# A weak tone beside a strong blocker: what moves its gain and its image?

**Lecturer:** Take a stage whose signal current $i$ at the drain is a memoryless odd function of the signal voltage $v$ at the gate, $i=f(v)$. Our cubic model of a GaAs pHEMT stage near compression is

$$f(v)=g_1v-g_3v^3 ,$$

with assumed coefficients $g_1=$ 0.1 A/V and $g_3=$ 0.5 A/V³. The gate receives

$$v=B\cos\theta_1+b\cos\theta_2,\qquad \theta_j=\omega_jt+\varphi_j .$$

The blocker has peak amplitude $B=$ 0.2 V and the weak tone $b=$ 0.01 V. The tone is nearby: $\omega_1/2<\omega_2<3\omega_1/2$ and $\omega_2\neq\omega_1$.

Here is the question. We change one thing at a time: the blocker amplitude, $g_3$, $g_1$, the sign of $g_3$, the company the weak tone keeps, and its own amplitude. What happens to the gain at $\omega_2$, and to the image that appears at $2\omega_1-\omega_2$? I want the sign by reasoning first, then the size.

**Student:** The blocker has a gain of its own, the describing function

$$G(B)=\frac{2}{B}\,\big\langle f(B\cos\theta)\cos\theta\big\rangle ,$$

where the brackets average over one turn of $\theta$. The weak tone passes through the same stage. Why shouldn't it have gain $G$ too?

**Lecturer:** Because the weak tone feels the slope of $f$, and the blocker sweeps that slope up and down. To first order in $b$,

$$i=f(B\cos\theta_1)+b\,f'(B\cos\theta_1)\cos\theta_2 .$$

Since $f$ is odd, $f'$ is even, so $f'(B\cos\theta_1)$ repeats when $\theta_1$ advances by $\pi$. It contains even harmonics alone:

$$f'(B\cos\theta_1)=H+2K\cos2\theta_1+\dots,\qquad H=\langle f'\rangle,\quad K=\langle f'\cos2\theta\rangle .$$

Multiply by $b\cos\theta_2$. The constant gives $Hb\cos\theta_2$. The second harmonic gives $Kb\cos(2\theta_1-\theta_2)$ and a term at $2\omega_1+\omega_2$. So $H$ is the gain of the weak tone and $K$ is the gain into the image.

**Student:** Couldn't a higher harmonic of the slope land on the same frequencies?

**Lecturer:** Harmonic $2k$ with $k\ge2$ produces $2k\omega_1\pm\omega_2$, which lies above $2\omega_1$. Both $\omega_2$ and $2\omega_1-\omega_2$ lie below $2\omega_1$. The blocker's own output sits at odd multiples of $\omega_1$, so it misses them as well.

**Student:** Fine, but now I have two new averages and no link to $G$.

**Lecturer:** Add and subtract them. With $1+\cos2\theta=2\cos^2\theta$,

$$H+K=2\langle f'(B\cos\theta)\cos^2\theta\rangle=\frac{d(BG)}{dB}=G+B\frac{dG}{dB}.$$

With $1-\cos2\theta=2\sin^2\theta$ and $\frac{d}{d\theta}f(B\cos\theta)=-B\sin\theta\,f'$, one integration by parts over a full turn gives

$$H-K=2\langle f'\sin^2\theta\rangle=\frac2B\langle f\cos\theta\rangle=G .$$

Therefore

$$\boxed{H=G+\frac B2\frac{dG}{dB},\qquad K=\frac B2\frac{dG}{dB}}$$

The premises are a memoryless, odd, differentiable $f$, first order in $b$, and the frequency range I stated.

**Student:** The half bothers me. If the weak tone rides on the blocker's amplitude, I'd expect the full slope $G+B\,dG/dB$.

**Lecturer:** It rides on the amplitude with half of itself. Put $\theta_2=\theta_1+\delta$:

$$b\cos\theta_2=b\cos\delta\cos\theta_1-b\sin\delta\sin\theta_1 .$$

The first part is in phase with the blocker and modulates its amplitude. Its gain is $H+K$, your full slope. The second part is in quadrature and, to first order, turns the blocker's phase. Its gain is $H-K=G$. A single tone contains both parts equally, so its own gain is the mean of the two. The parts no longer match at the output, and half of their difference is the image.

**Student:** So if the two gains were equal, there would be no image.

**Lecturer:** Right, and that means $dG/dB=0$. Now the cubic. Since $\langle\cos^2\theta\rangle=1/2$ and $\langle\cos^4\theta\rangle=3/8$,

$$G=g_1-\tfrac34g_3B^2=g_1(1-s),\qquad s=\frac{3g_3B^2}{4g_1}.$$

Here $\frac B2\frac{dG}{dB}=-\frac34g_3B^2=-g_1s$, so

$$H=g_1(1-2s),\qquad K=-g_1s .$$

The number $s$ is the fraction of gain that the blocker has lost. The weak tone has lost twice that fraction.

**Student:** With our values, $s=$ 0.150. The blocker gain is 0.0850 A/V, the weak tone has 0.0700 A/V, and the image gain is −0.0150 A/V.

**Lecturer:** That is the starting point. The minus sign says that the image is reversed in phase relative to $\cos(2\theta_1-\theta_2)$.

## Change 1: a stronger blocker

**Lecturer:** Raise $B$ from 0.2 V to 0.24 V. Reason first.

**Student:** The slope $f'=g_1-3g_3v^2$ is largest at $v=0$. A larger swing spends its time at smaller slopes, so the average $H$ falls. The slope also varies more during the cycle, so the image grows.

**Lecturer:** Good. And how does the loss compare with the blocker's?

**Student:** I'd have said equal, but $H$ contains $2s$ where $G$ contains $s$. The drop in $H$ is twice the drop in $G$.

**Lecturer:** In absolute gain, yes. Now the size.

**Student:** Let $r$ be the ratio of new to old amplitude. Then $s$ becomes $r^2s$, and

$$\Delta H=-2g_1s\,(r^2-1),\qquad \frac{K_{\rm new}}{K}=r^2 .$$

The weak-tone gain changes by −0.0132 A/V, to 0.0568 A/V. That is a loss of 18.9 percent. The image grows by a factor of 1.44.

**Lecturer:** Try the derivative as a quick estimate.

**Student:** $dH/dB=-4g_1s/B$. Times the step in $B$, that gives −0.0120 A/V. It's too small in magnitude. Is the result to blame?

**Lecturer:** No, the straight line is. Write $r^2-1=2(r-1)+(r-1)^2$. The derivative keeps the first term and drops the second, which is positive. For an increase in $B$ it therefore underestimates the loss.

## Change 2: half the cubic coefficient

**Lecturer:** Restore the blocker. Now suppose that a new bias point halves $g_3$ and leaves $g_1$ as it was.

**Student:** Less curvature, so less variation of the slope. The image shrinks and the weak tone recovers. Since $s$ is proportional to $g_3$, the image halves.

**Lecturer:** And how much of its loss does the weak tone recover?

**Student:** Half: the loss goes from $2g_1s$ to $g_1s$. So the new gain is $g_1(1-s)$, or 0.0850 A/V. Wait, that's the gain the blocker had before the change.

**Lecturer:** It has to be. In the cubic model the weak tone loses twice what the blocker loses. Halve the coefficient, and the weak tone's new loss equals the blocker's old one. The image gain becomes −0.00750 A/V, which is 6.02 dB lower in magnitude.

## Change 3: more linear transconductance

**Lecturer:** Go back to the starting point and raise $g_1$ to an assumed 0.12 A/V. Keep $g_3$ and $B$.

**Student:** More gain for everything, so the image gets stronger too.

**Lecturer:** Look at where the image comes from.

**Student:** From the part of $f'$ that varies at $2\omega_1$. Oh. Adding to $g_1$ lifts the slope by the same amount at every instant. The variation stays as it was.

**Lecturer:** So what do you predict?

**Student:** $K$ stays put, because $-g_1s=-\frac34g_3B^2$ has no $g_1$ in it. And $H$ rises by precisely the step in $g_1$.

**Lecturer:** Then $H$ becomes 0.0900 A/V and $K$ remains −0.0150 A/V. What does a receiver see that compares the image with the wanted tone?

**Student:** The ratio $\lvert K\rvert/H$ falls from 0.214 to 0.167. So the image is weaker relative to the tone, though its current hasn't changed.

## Change 4: the opposite curvature

**Lecturer:** Starting point again. Replace $g_3$ by $-g_3$, so that the model expands instead of compressing.

**Student:** Now the slope grows away from $v=0$. The average slope rises above $g_1$, so the blocker helps the weak tone. And the image goes from negative to positive, so it increases.

**Lecturer:** The first half is right. In the second, separate the amplitude from the sign.

**Student:** The magnitude is $g_1s$ both times. So the amplitude is unchanged, and the image turns by half a cycle in phase.

**Lecturer:** Yes. The numbers are $H=g_1(1+2s)=$ 0.130 A/V and $K=$ 0.0150 A/V. A measurement of image power alone can't distinguish the two signs of $g_3$. The gain of the weak tone can: it lies below $g_1$ in one case and above it in the other.

## Change 5: a partner on the other side

**Lecturer:** Restore the compressive stage. Keep the weak tone and add a second input tone $\pm b\cos(2\theta_1-\theta_2)$ at the mirror frequency. Does the output at $\omega_2$ change?

**Student:** By superposition, no. The new tone has another frequency.

**Lecturer:** Superposition does hold to first order in $b$. But each tone also produces an image.

**Student:** And the partner's image lands on $\omega_2$, because $2\omega_1-(2\omega_1-\omega_2)=\omega_2$. So the output there is $(H\pm K)b$. As $K$ is negative, the plus sign lowers the output and the minus sign raises it.

**Lecturer:** Now give the sizes, and say what the two inputs are.

**Student:** With the plus sign, the pair is $2b\cos\delta\cos\theta_1$, pure amplitude modulation. The effective gain is

$$H+K=g_1(1-3s),$$

which is 0.0550 A/V. With the minus sign, the pair is $-2b\sin\delta\sin\theta_1$, in quadrature with the blocker. That gives

$$H-K=g_1(1-s)=G,$$

or 0.0850 A/V. So my first guess, gain $G$, was the answer to a different question.

**Lecturer:** It was the answer for small phase modulation. The single tone lies midway between the two cases.

## Change 6: a weak tone twice as strong

**Lecturer:** Remove the partner and double $b$.

**Student:** $H$ and $K$ don't contain $b$. Both output amplitudes double, and both gains stay the same.

**Lecturer:** To first order. The cubic lets us check what that order leaves out.

**Student:** Then I expand $(B\cos\theta_1+b\cos\theta_2)^3$. The term with $b^2$ has the frequencies $\omega_1$ and $2\omega_2\pm\omega_1$. In our range none of them equals $\omega_2$ or $2\omega_1-\omega_2$. The term $b^3\cos^3\theta_2$ contributes $\frac34b^3\cos\theta_2$ and a part at $3\omega_2$, which also misses both. So

$$H_b=g_1\left(1-2s-s\,\frac{b^2}{B^2}\right),\qquad K_b=-g_1s .$$

The weak tone compresses itself a little, and the image gain doesn't move at all.

**Lecturer:** How large is the fall in gain when $b$ doubles?

**Student:** The last term grows by a factor of four, so the gain drops by $3g_1sb^2/B^2$. Relative to $H$ that is 0.161 percent.

## How far can the blocker be pushed?

**Student:** One objection. The formula $H=g_1(1-2s)$ vanishes at $s=1/2$. Then a blocker could switch the weak tone off while its own gain is still $g_1/2$. Do you believe that?

**Lecturer:** I believe it of the cubic. Work out the amplitude.

**Student:** $B_0=\sqrt{2g_1/(3g_3)}$, which is 0.365 V.

**Lecturer:** Now find where the model's current stops rising with voltage.

**Student:** $f'=0$ at $v_p=\sqrt{g_1/(3g_3)}$, or 0.258 V. So $B_0=\sqrt2\,v_p$. The blocker has to swing past the peak of the cubic.

**Lecturer:** That follows from $H=\langle f'\rangle$. If the slope is positive throughout the swing, its average is positive and the weak tone survives. A null needs stretches of negative slope to cancel the positive ones.

**Student:** Does the same argument limit the image?

**Lecturer:** Yes. Since $\lvert\cos2\theta\rvert\le1$, a slope that is nowhere negative gives

$$\lvert K\rvert=\lvert\langle f'\cos2\theta\rangle\rvert\le\langle f'\rangle=H .$$

The image can't exceed the weak tone. In all six changes the total swing stayed where the slope is positive, so each of them obeys this bound.

The plot below shows $G$, $H$ and $\lvert K\rvert$ in the cubic model against the blocker amplitude $B$, with $g_1=$ 0.1 A/V and $g_3=$ 0.5 A/V³ held fixed. The weak tone loses gain twice as fast as the blocker, yet it stays above the image all the way to $B=v_p$. Only beyond that amplitude does the image overtake it, before $H$ vanishes at $B_0$.

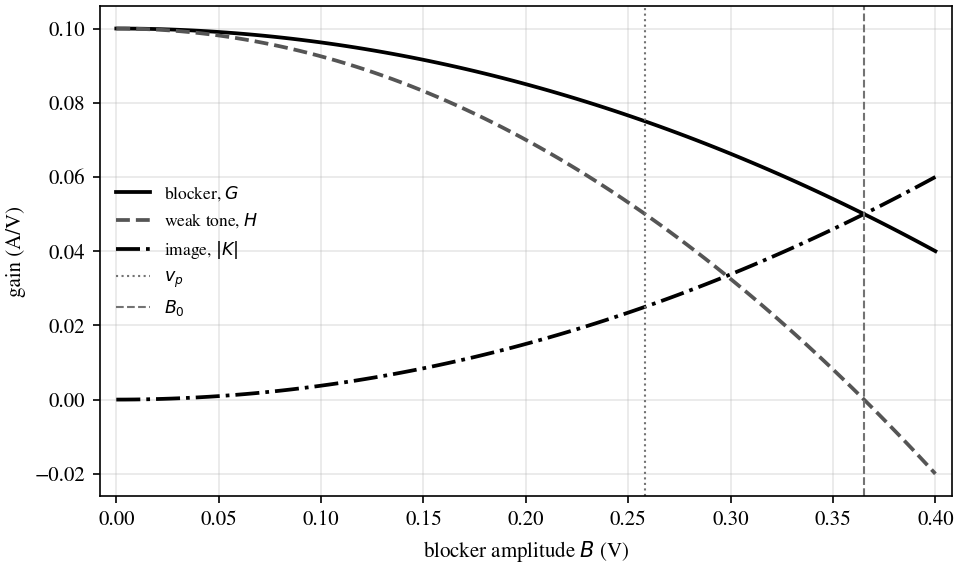

**Student:** Then I can collect the cases that changed the stage or the blocker:

| Case | $H$ (A/V) | $K$ (A/V) | $20\log_{10}(\lvert K\rvert/H)$ (dB) |
|---|---|---|---|
| Starting point | 0.0700 | −0.0150 | −13.4 |
| Stronger blocker | 0.0568 | −0.0216 | −8.40 |
| Half of $g_3$ | 0.0850 | −0.00750 | −21.1 |
| Larger $g_1$ | 0.0900 | −0.0150 | −15.6 |
| Reversed $g_3$ | 0.130 | 0.0150 | −18.8 |

**Lecturer:** Read the last column against the slope. The stronger blocker lowers its average and deepens its variation, so the ratio rises. Each of the other three changes raises the average without deepening the variation, so the ratio falls.